A lossless optical cavity between two highly reflecting mirrors transmits light in a narrow Lorentzian peak. Its width is the sum of the two mirrors' leakage rates, $\Gamma_L+\Gamma_R$. Its height, $4\Gamma_L\Gamma_R/(\Gamma_L+\Gamma_R)^2$, depends only on their ratio.

Both rules carry over to an electron passing through a single trap inside an insulating barrier. What changes is the mirror. Here it is the stretch of barrier between trap and electrode, and its leakage falls as $e^{-2\kappa s}$ with its length $s$. The peak's shape therefore reveals where the trap sits.

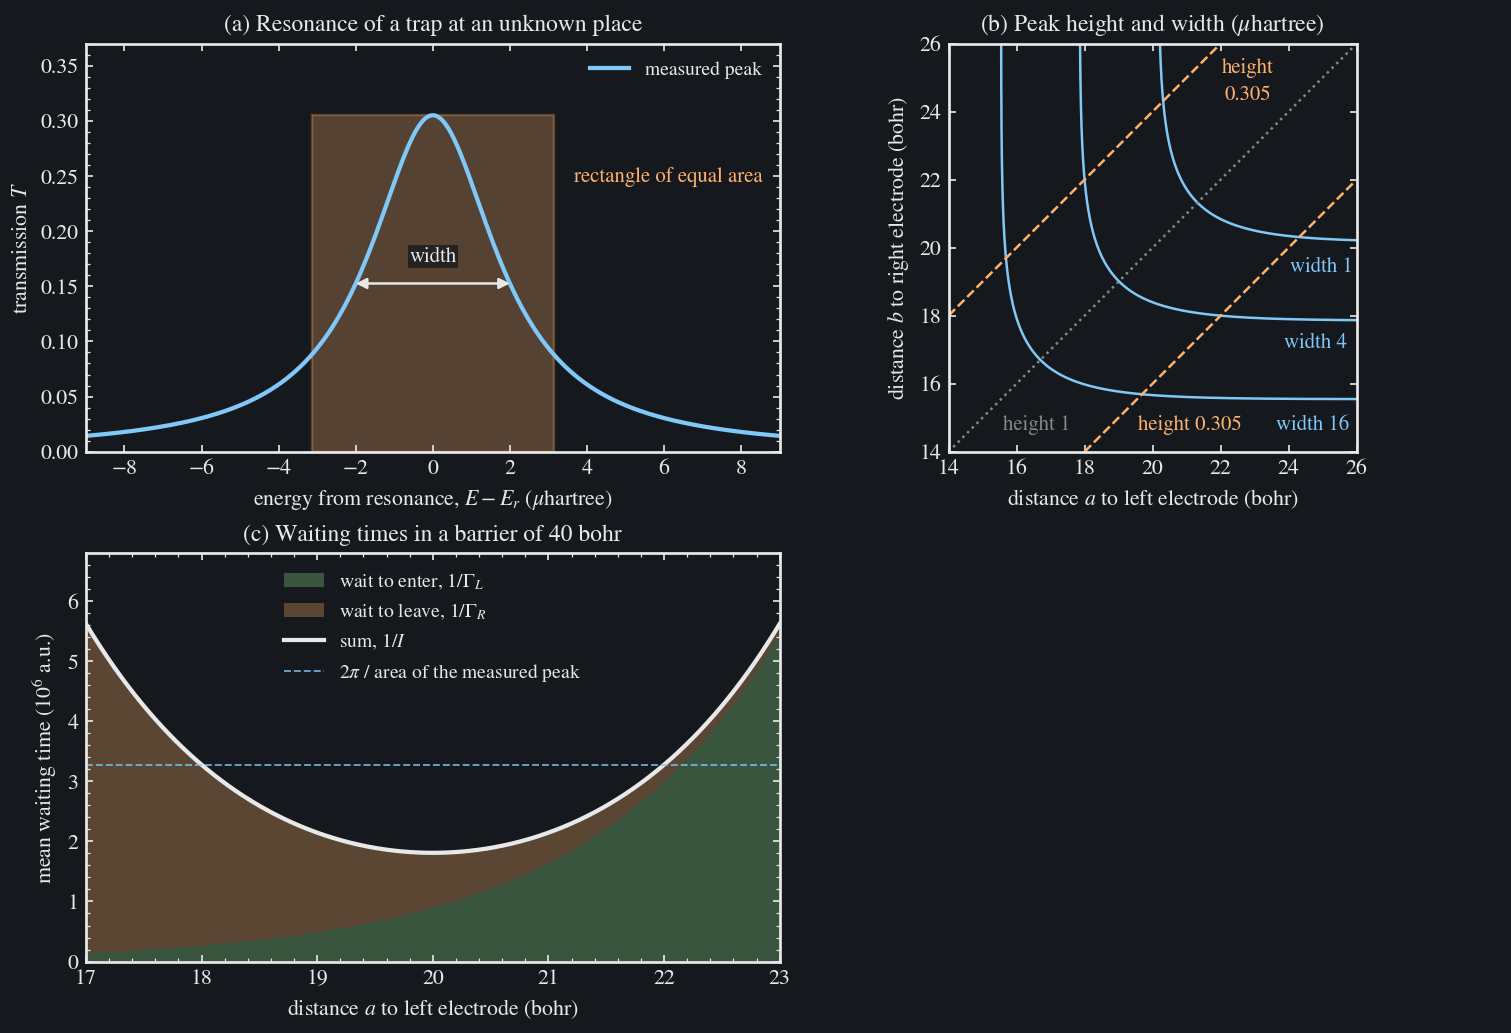

The peak in (a) is calculated for a one-dimensional model with $\kappa=0.30$ bohr$^{-1}$ and stands in for a measurement. With distances $a$ and $b$ to the electrodes, its height is $1/\cosh^2[\kappa(b-a)]$. A height of 0.305 gives $\cosh[\kappa(b-a)]=1.81$, hence $|b-a|=1.20/0.30=4.0$ bohr. These are the orange dashed lines in (b).

Now read the width from the arrow in (a) and follow the blue curve of that width to the orange lines. The crossings give both distances, and their sum is the barrier thickness.

The exponential mirror makes this ruler forgiving. At fixed height, a 10% error in the width shifts each distance by only $\ln(1.1)/(2\kappa)\approx0.16$ bohr. The height needs more care: loss of coherence or blurred energy resolution would also lower the peak and mimic an off-centre trap.

One ambiguity is shared with the cavity: exchanging the two mirrors leaves the transmission unchanged, so there are two crossings. What is stored inside can separate them. Let electrons enter only from the left and leave only to the right. The trap is then full during the brown part of the waiting time in (c). Compare the brown shares where the dashed line meets the white curve: at one crossing the trap is full more than nine-tenths of the time, at the other less than one-tenth. A probe of the trap's charge would tell which electrode is nearer.